# From showerhead ripple to titanium nitride growth ripple

## The model

A wafer lies at $z=0$ and a showerhead faceplate at $z=H$, both laterally unbounded. Titanium tetrachloride, of concentration $c$, is dilute in an isothermal gas and has constant diffusivity $D$. We take a steady state, transport by diffusion alone and no gas-phase reaction, so $\nabla^2c=0$. The boundary conditions are

$$c(x,H)=c_0+c_1\cos qx,\qquad J=D\,\partial_zc\big|_{z=0}=k\,c(x,0).$$

Here $0<c_1<c_0$, $q=2\pi/L$ with $L$ the injector pitch, $J$ is the flux consumed by the wafer, and $k$ is a uniform first-order rate constant. Each consumed molecule adds one titanium atom to a TiN film of fixed density, so the growth rate is proportional to $J$. All results below rest on these premises.

## The transfer function

**Predict:** does crossing the gap reduce the ripple by the same factor as the mean?

Write $c=g(z)+f(z)\cos qx$. Then $g''=0$ and $f''=q^2f$, and the wafer condition selects

$$g=A\left(1+\frac{kz}{D}\right),\qquad f=B\left(\cosh qz+\frac{k}{Dq}\sinh qz\right).$$

Define $u=qH$ and the Damköhler number $\mathrm{Da}=kH/D$. The faceplate condition gives

$$A=\frac{c_0}{1+\mathrm{Da}},\qquad B=\frac{c_1}{\cosh u+\mathrm{Da}\,\sinh u/u}.$$

Since $J=k(A+B\cos qx)$, the mean flux is $J_0=c_0/(1/k+H/D)$. The relative growth ripple, amplitude divided by mean, is

$$r=\frac{B}{A}=\frac{c_1}{c_0}\,T,\qquad T=\frac{1+\mathrm{Da}}{\cosh u+\mathrm{Da}\,\sinh u/u}.\tag{1}$$

To predict signs, put $\theta=\mathrm{Da}/(1+\mathrm{Da})$ and read $1/T$ as a weighted mean:

$$\frac1T=(1-\theta)\cosh u+\theta\,\frac{\sinh u}{u}.\tag{2}$$

The series $\cosh u=\sum_{n\ge0} u^{2n}/(2n)!$ and $\sinh u/u=\sum_{n\ge0} u^{2n}/(2n+1)!$ both exceed 1 and increase with $u>0$, and the second is the smaller. Hence $T<1$: the ripple is reduced more than the mean. Also, $T$ falls with $u$ at fixed $\mathrm{Da}$ and rises with $\mathrm{Da}$ at fixed $u$.

To predict sizes, drop the decaying exponentials from the denominator of (1):

$$T_{\rm e}=\frac{2(1+\mathrm{Da})\,e^{-u}}{1+\mathrm{Da}/u},\qquad \frac{T_{\rm e}}{T}=1+\frac{u-\mathrm{Da}}{u+\mathrm{Da}}\,e^{-2u}.\tag{3}$$

The relative error of this estimate is below $e^{-2u}$.

## The baseline

Take $H$ = 10 mm, $L$ = 20 mm and $c_1/c_0$ = 10%. Assume $D$ = 100 cm²/s and $k$ = 1 m/s; the numbers that follow belong to this model reactor. Then $u$ = 3.14, $\mathrm{Da}$ = 1 and $T$ = 0.131, so $r$ = 1.31%.

Each change below starts from this baseline and keeps $c_0$ and $c_1$ fixed. Let $\rho$ be the new ripple divided by the old. In the estimates of $\rho$, $u$ and $\mathrm{Da}$ take their baseline values.

The exact $T$ of (1) is compared with the estimate $T_{\rm e}$ of (3) as a function of $u$, both at $\mathrm{Da}$ = 1, and with the limits $1/\cosh u$ for $\mathrm{Da}\to0$ and $u/\sinh u$ for $\mathrm{Da}\to\infty$. The estimate fails at small $u$ but has merged with the exact curve well before the baseline $u$ = 3.14. From there on $T$ falls almost exponentially, so doubling $u$ changes the ripple more than any change of $\mathrm{Da}$ between the two limits can.

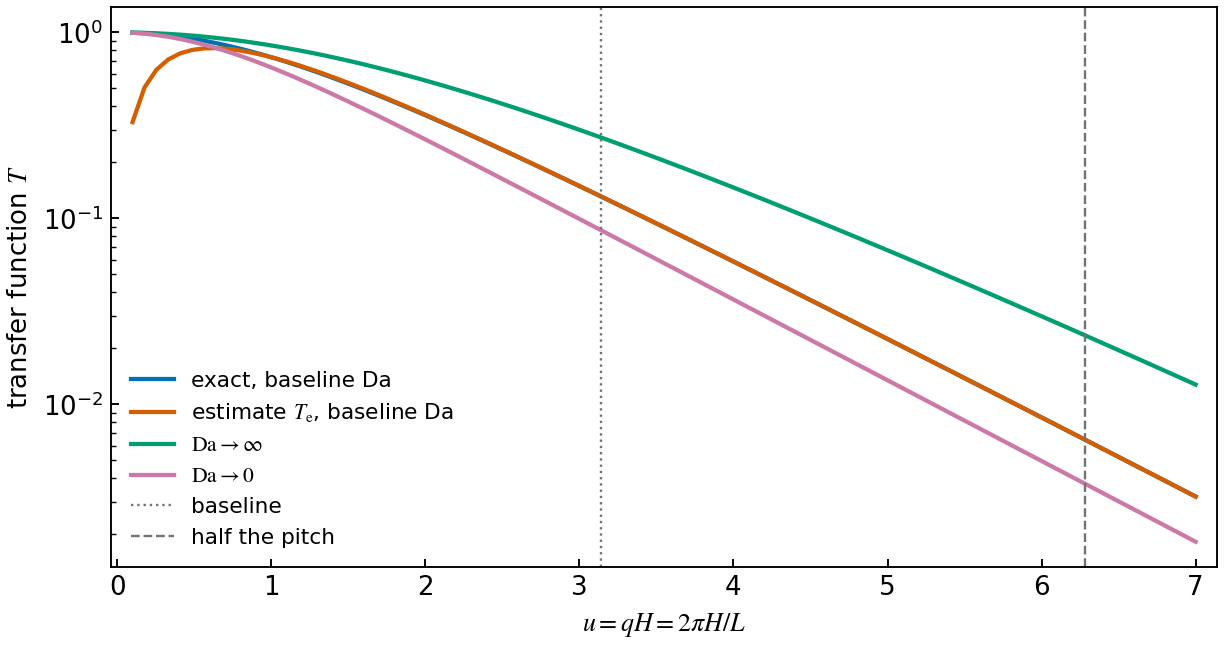

## Change 1: halve the pitch

**Predict:** does the ripple halve too?

*Reasoning.* Now $u$ doubles at fixed $\mathrm{Da}$, so the ripple falls. Equation (3) supplies an extra exponential factor:

$$\rho\approx e^{-u}\,\frac{u+\mathrm{Da}}{u+\mathrm{Da}/2}.$$

This predicts 0.0491, far below one half. The mean flux does not contain $L$ and stays unchanged.

*Calculation.* Equation (1) gives $\rho$ = 0.0492 and $r$ = 0.0644%.

## Change 2: double the gap

**Predict:** $u$ doubles again. Is the smoothing the same?

*Reasoning.* This time $\mathrm{Da}$ doubles too, which opposes the smoothing. To settle the sign, write $\mathrm{Da}=bu$, where $b=k/(Dq)$ is independent of $H$. Then

$$\left.\frac{dT}{du}\right|_b=-\frac{(1+bu)\sinh u+b^2(u\cosh u-\sinh u)}{(\cosh u+b\sinh u)^2}<0,$$

because $\cosh u>\sinh u/u$. The ripple falls, but less than in Change 1. Equation (3) predicts $\rho\approx e^{-u}(1+2\,\mathrm{Da})/(1+\mathrm{Da})$, or 0.0648.

*Calculation.* Equation (1) gives $\rho$ = 0.0649 and $r$ = 0.0850%. The mean flux drops to 0.667 of its baseline value.

## Change 3: double the rate constant

**Predict:** does a faster reaction erase the pattern or strengthen it?

*Reasoning.* The reaction divides the mean wafer concentration by $1+\mathrm{Da}$, but divides the ripple amplitude by the smaller factor $1+\mathrm{Da}\tanh u/u$. The relative ripple therefore rises. With the exponential unchanged,

$$\rho\approx\frac{1+2\,\mathrm{Da}}{1+\mathrm{Da}}\,\frac{u+\mathrm{Da}}{u+2\,\mathrm{Da}},$$

which predicts 1.21. By (2), $T<u/\sinh u$, so no increase of $k$ can push $\rho$ above 2.08.

*Calculation.* Equation (1) gives $\rho$ = 1.21 and $r$ = 1.58%. The mean flux rises by a factor of 1.33.

## Change 4: double the diffusivity

**Predict:** does faster diffusion smooth as strongly as a wider gap?

*Reasoning.* The diffusivity cancels from $\nabla^2c=0$, so the exponential is unchanged. Halving $\mathrm{Da}$ lowers the ripple through the prefactor:

$$\rho\approx\frac{1+\mathrm{Da}/2}{1+\mathrm{Da}}\,\frac{u+\mathrm{Da}}{u+\mathrm{Da}/2}.$$

This predicts 0.853. By (2), $T>1/\cosh u$, so no increase of $D$ can push $\rho$ below 0.659.

*Calculation.* Equation (1) gives $\rho$ = 0.853 and $r$ = 1.12%. The mean flux rises by a factor of 1.33. At this baseline, Changes 3 and 4 give the same gain in growth rate while moving the ripple in opposite directions.

## Working backwards

**Predict:** after Change 1, can a thickness map still reveal the faceplate pattern?

*Reasoning.* With $T$ known, an uncertainty $\delta$ in $r$ becomes $\delta/T$ in the inferred $c_1/c_0$. Equation (2) gives $1/T>\sinh u/u$, so this uncertainty grows exponentially with $H/L$: fine injector patterns are exponentially hard to recover.

*Calculation.* For $\delta$ = 0.1 percentage points, $\delta/T$ is 0.763 percentage points at baseline. At half the pitch it is 15.5 percentage points, more than the imposed modulation itself. Solving $r=\delta$ with (1) gives a pitch of 10.8 mm; finer patterns leave a growth ripple smaller than the measurement uncertainty.